# Inferring mask background and clearing dose from a three-beam grating image

A grating mask with nominally equal lines and spaces is printed at a pitch of 300 nm, with a wavelength of 193 nm and a numerical aperture of 0.75. Two quantities are unknown: the amplitude $t$ that the mask lines transmit, sign included, and the dose $D_0$ at which the resist clears. They are to be found from printed space widths. The same readings also give the mask error factor, the change of printed space per change of mask space at fixed dose.

## The problem

All mask dimensions are stated at wafer scale, that is, after division by the reduction ratio of the lens. The mask space is $w$, the printed space is $s$ and the pitch is $p$. The dose $D$ is the one that a fully clear mask would deliver to the wafer.

The readings below were made for this exercise and rounded as data are. In the dose series, one pattern with $w$ = 150 nm is printed at five doses.

| Dose $D$ (J/m²) | Printed space $s$ (nm) |
|---|---|
| 120 | 123.4 |
| 160 | 134.7 |
| 220 | 146.2 |
| 320 | 157.9 |
| 480 | 167.2 |

In the width series, four more patterns of the same pitch are printed at 220 J/m².

| Mask space $w$ (nm) | Printed space $s$ (nm) |
|---|---|
| 130 | 136.6 |
| 140 | 140.8 |
| 160 | 151.9 |
| 170 | 156.0 |

Each reading of $s$ has an independent error of standard deviation $\sigma_s$ = 0.5 nm. Each mask pattern was measured once, with an independent error of standard deviation $\sigma_w$ = 1.0 nm. Ratios of doses are taken as free of error.

**Find** $t$ and $D_0$ with their standard deviations, and the mask error factor at $w$ = 150 nm and 220 J/m².

## Premises of the model

- The mask is thin. Its spaces transmit amplitude 1 and its lines a uniform real amplitude $t<1$. A negative $t$ means a phase of $\pi$ relative to the spaces.
- Illumination is coherent and at normal incidence. The image is in focus, in a medium of refractive index 1.
- The electric field is parallel to the lines, so the beams add as scalars. The lens passes every order inside its aperture with the same amplitude and phase factor and blocks the others.
- The resist is positive and has a sharp threshold: it clears where $D\,I(x)\ge D_0$. Here $I$ is the image intensity, equal to 1 for a clear mask.

Diffraction order $m$ arrives at the wafer with $|\sin\theta_m|=|m|\lambda/p$. For the first orders this is 0.643, which is inside the aperture. For the second orders it is 1.29, which is outside. The image is therefore built from orders 0, +1 and −1.

## From mask to printed edge

Put the origin at the centre of a space. The Fourier coefficients of the mask transmission are

$$c_0=t+(1-t)\frac{w}{p},\qquad c_{\pm1}=\frac{1-t}{\pi}\sin\frac{\pi w}{p}.$$

The image amplitude is $E(x)=c_0+2c_1\cos(2\pi x/p)$. Since $c_1>0$, it falls steadily from the centre of the space, $x=0$, to the centre of the line, $x=p/2$. The printed space around $x=0$ thus ends where $E$ first drops to the positive threshold amplitude $\sqrt{D_0/D}$. That point is $x=s/2$. Define

$$K(w,s)=\frac{w}{p}+\frac{2}{\pi}\sin\frac{\pi w}{p}\cos\frac{\pi s}{p}.$$

The edge condition then reads

$$t+(1-t)\,K(w,s)=\sqrt{\frac{D_0}{D}}. \tag{1}$$

$K$ contains measured lengths alone. The two unknowns stand outside it, and this makes the inversion simple.

## The mask error factor

Hold $D$, $D_0$, $t$ and $p$ fixed and change every mask space by $dw$. Equation (1) then requires $dK=0$. The two partial derivatives are

$$\frac{\partial K}{\partial w}=\frac1p\left(1+2\cos\frac{\pi w}{p}\cos\frac{\pi s}{p}\right),\qquad
\frac{\partial K}{\partial s}=-\frac2p\sin\frac{\pi w}{p}\sin\frac{\pi s}{p}.$$

Their ratio with a minus sign is the mask error factor:

$$M=\frac{ds}{dw}=\frac{1+2\cos(\pi w/p)\cos(\pi s/p)}{2\sin(\pi w/p)\sin(\pi s/p)}. \tag{2}$$

The factor $1-t$ multiplies both derivatives of the amplitude and cancels. Hence $M$ does not depend on $t$ once $w$ and $s$ are given. If the dose is given instead, $t$ still acts through the value of $s$ that equation (1) yields. For $w=s=p/2$ both cosines vanish and $M=1/2$.

The response to dose behaves differently. Differentiating equation (1) with respect to $\ln D$ at fixed $w$ gives

$$\frac{ds}{d\ln D}=\frac{p\,\sqrt{D_0/D}}{4(1-t)\sin(\pi w/p)\sin(\pi s/p)}. \tag{3}$$

Here $1-t$ remains.

This settles which data can fix which parameter. At a single dose, equation (1) says that $K$ has one value for all mask widths:

$$K=\frac{\sqrt{D_0/D}-t}{1-t}.$$

A width series at one dose yields this one combination, however many widths it contains. It cannot separate $t$ from $D_0$. A second dose supplies a second combination, so the dose series does the separating.

## Turning the dose series into a straight line

Take $D_r$ = 220 J/m² as reference dose and set $u=\sqrt{D_r/D}$. Equation (1) becomes

$$K=a\,u+b,\qquad a=\frac{\sqrt{D_0/D_r}}{1-t},\qquad b=-\frac{t}{1-t}. \tag{4}$$

Since $1-b=1/(1-t)$, the inversion is

$$t=-\frac{b}{1-b},\qquad D_0=D_r\left(\frac{a}{1-b}\right)^2. \tag{5}$$

One line gives one pair $(t,D_0)$. Opaque lines would give a line through the origin, and a positive intercept means a negative $t$.

An error $\delta s$ changes $K$ by $(\partial K/\partial s)\,\delta s$, so each point has the standard deviation

$$\sigma_{K,i}=\frac2p\sin\frac{\pi w}{p}\sin\frac{\pi s_i}{p}\;\sigma_s.$$

The readings convert as follows.

| $D$ (J/m²) | $u$ | $K$ | $\sigma_K$ |
|---|---|---|---|
| 120 | 1.3540 | 0.6750 | 0.0032 |
| 160 | 1.1726 | 0.6016 | 0.0033 |
| 220 | 1.0000 | 0.5253 | 0.0033 |
| 320 | 0.8292 | 0.4474 | 0.0033 |
| 480 | 0.6770 | 0.3860 | 0.0033 |

First try the simpler hypothesis $t=0$. Each reading alone would then give the clearing dose as $DK^2$, with standard deviation $2DK\sigma_K$ from the reading of $s$. The first row gives 54.7 ± 0.52 J/m² and the last row 71.5 ± 1.2 J/m². The two values differ by more than five times the sum of their standard deviations. The intercept has to be fitted.

## The fit

With weights $g_i=1/\sigma_{K,i}^2$, define the sums

$$S_0=\sum g_i,\quad S_1=\sum g_iu_i,\quad S_2=\sum g_iu_i^2,\quad T_0=\sum g_iK_i,\quad T_1=\sum g_iu_iK_i,$$

and $\Delta=S_0S_2-S_1^2$. Setting the derivatives of $\sum g_i(K_i-au_i-b)^2$ with respect to $a$ and $b$ to zero gives two linear equations, with the solution

$$a=\frac{S_0T_1-S_1T_0}{\Delta},\qquad b=\frac{S_2T_0-S_1T_1}{\Delta}.$$

The data yield $a$ = 0.4313 and $b$ = 0.0929. The weighted sum of squared residuals is 2.2. Its expectation for five points and two fitted parameters is 3.

The readings follow a straight line that meets the axis $u=0$ above the origin, whereas the best line through the origin runs too low at the highest dose and too high at the lowest. Plotted is $K$ against $u$ for the dose series, with $w$ = 150 nm and $D_r$ = 220 J/m² held fixed; both lines are fitted with the weights $g_i$.

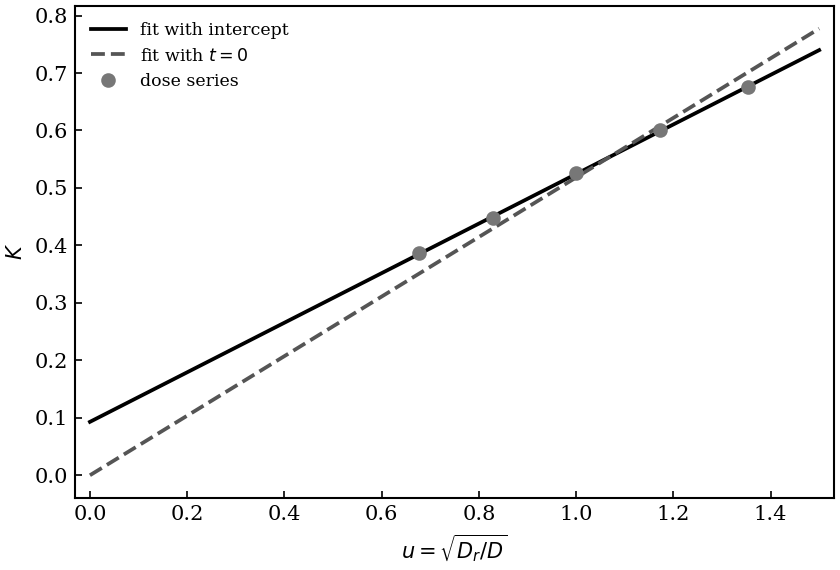

Equation (5) turns the line into the two unknowns:

- $t$ = -0.102
- $D_0$ = 49.7 J/m²

The lines transmit a fraction $t^2$, or 1.0 %, of the intensity, with a phase of $\pi$.

In the fitted model, the resist between the printed spaces does not clear. The amplitude is lowest at the line centre. There the fitted model has the intensity 0.0640 in the dose series, below the threshold 0.104 at the highest dose. No extra opening appears in the line.

## How errors in the data carry through

### Errors of the printed space

The fitted $a$ and $b$ are linear in the $K_i$ at fixed weights:

$$a=\frac1\Delta\sum g_i(S_0u_i-S_1)K_i,\qquad b=\frac1\Delta\sum g_i(S_2-S_1u_i)K_i.$$

The weights contain measured $s_i$ too. A change of weight acts on the fit through a residual, which is itself of first order in the errors, so its effect is of second order and is dropped. Independent errors with variance $1/g_i$ then give

$$\operatorname{var}a=\frac{S_0}{\Delta},\qquad \operatorname{var}b=\frac{S_2}{\Delta},\qquad \operatorname{cov}(a,b)=-\frac{S_1}{\Delta}.$$

The covariance is negative: a line that is too steep meets the axis too low.

From equation (5), $dt/db=-1/(1-b)^2=-(1-t)^2$. The reading errors therefore contribute

$$\sigma_t^{(s)}=(1-t)^2\sqrt{S_2/\Delta},$$

which is 0.0077. For the clearing dose, $d\ln D_0=2\,da/a+2\,db/(1-b)$, so

$$\left(\frac{\sigma_{D_0}^{(s)}}{D_0}\right)^2=4\left[\frac{\operatorname{var}a}{a^2}+\frac{\operatorname{var}b}{(1-b)^2}+\frac{2\operatorname{cov}(a,b)}{a(1-b)}\right].$$

This gives a relative error of 1.5 %. Without the covariance term it would be 3.1 %, so $a$ and $b$ must not be treated as independent.

### Error of the mask width

All five doses print the same pattern, so an error in $w$ is common to all points and does not average out. At $w=p/2$ the derivative $\partial K/\partial w$ equals $1/p$ for every $s$. To first order, a mask error shifts the whole line without tilting it.

Let the true width exceed the reading by $\delta w$. The computed $b$ is then too low by $\delta w/p$. Consequently the inferred $t$ is too high by $(1-t)^2\,\delta w/p$, and the inferred $D_0$ is too low by the fraction $2(1-t)\,\delta w/p$. With $\delta w$ replaced by $\sigma_w$, the contributions are 0.0041 to $\sigma_t$ and 0.73 % to the relative error of $D_0$.

### Totals

The two sources are independent, so their variances add:

- $t$ = -0.102 ± 0.009
- $D_0$ = 49.7 ± 0.8 J/m²

The magnitude of $t$ is more than five times its standard deviation, so the data fix its sign.

A common error in the dose scale is a separate matter. If every dose is multiplied by the same factor, the $u_i$ stay as they are. Then $a$, $b$ and $t$ do not change, and $D_0$ is multiplied by that factor.

## The mask error factor from the data

Equation (2) needs one pair of readings. With $w$ = 150 nm and $s$ = 146.2 nm it gives $M$ = 0.5004. At $w=p/2$ the derivatives of $M$ are

$$\frac{\partial M}{\partial w}=-\frac{\pi}{p}\cot\frac{\pi s}{p},\qquad
\frac{\partial M}{\partial s}=-\frac{\pi}{2p}\,\frac{\cos(\pi s/p)}{\sin^2(\pi s/p)}.$$

Both vanish at $s=p/2$. At the present reading they give a standard deviation of 4.3 × 10⁻⁴, within the premises of the model.

The width series tests this independently of equation (2), through a measured slope. Extend it by the pattern with $w$ = 150 nm. The least-squares slope of $s$ against $w$ is

$$\bar M=\frac{\sum (w_i-\bar w)s_i}{\sum (w_i-\bar w)^2},$$

with $\bar w$ = 150 nm. The middle pattern has zero weight in it. An error $\delta w_i$ of a mask reading acts like an error $M_i\,\delta w_i$ of the printed space, so

$$\sigma_{\bar M}^2=\frac{\sum (w_i-\bar w)^2\left(\sigma_s^2+M_i^2\sigma_w^2\right)}{\left[\sum (w_i-\bar w)^2\right]^2}.$$

The data give $\bar M$ = 0.499 ± 0.023.

The printed space is not a straight function of $w$, so the fair comparison is with the same slope taken from model values. At the reference dose $u=1$ and $K=a+b$. Solving the definition of $K$ for $s$ gives

$$s(w)=\frac p\pi\arccos\left[\frac{\pi\,(a+b-w/p)}{2\sin(\pi w/p)}\right].$$

| $w$ (nm) | $s$ read (nm) | $s$ model (nm) | $M$ from equation (2) |
|---|---|---|---|
| 130 | 136.6 | 136.0 | 0.546 |
| 140 | 140.8 | 141.3 | 0.515 |
| 150 | 146.2 | 146.4 | 0.500 |
| 160 | 151.9 | 151.4 | 0.505 |
| 170 | 156.0 | 156.5 | 0.526 |

The model values have the slope 0.511. It differs from the measured slope by less than $\sigma_{\bar M}$, so the width series agrees with the parameters found from the dose series.

## Using the result

For this grating at the reference dose, a uniform mask-space error of 1.0 nm changes the printed space by 0.50 nm. By equation (3), a dose change of 1 % changes it by 0.32 nm. A dose correction that restores the printed space after a mask error $\delta w$ follows from setting the sum of both changes to zero:

$$\delta\ln D=-\frac{M\,\delta w}{ds/d\ln D}=-\frac{2(1-t)}{p\sqrt{D_0/D}}\left(1+2\cos\frac{\pi w}{p}\cos\frac{\pi s}{p}\right)\delta w.$$

For a mask space that is 1.0 nm too wide, the dose has to fall by 1.5 %. By equation (4), $\sqrt{D_0/D}/(1-t)=a\,u$. The mask error factor follows from $w$ and $s$ alone, whereas this correction also needs the slope $a$ fitted to the dose series.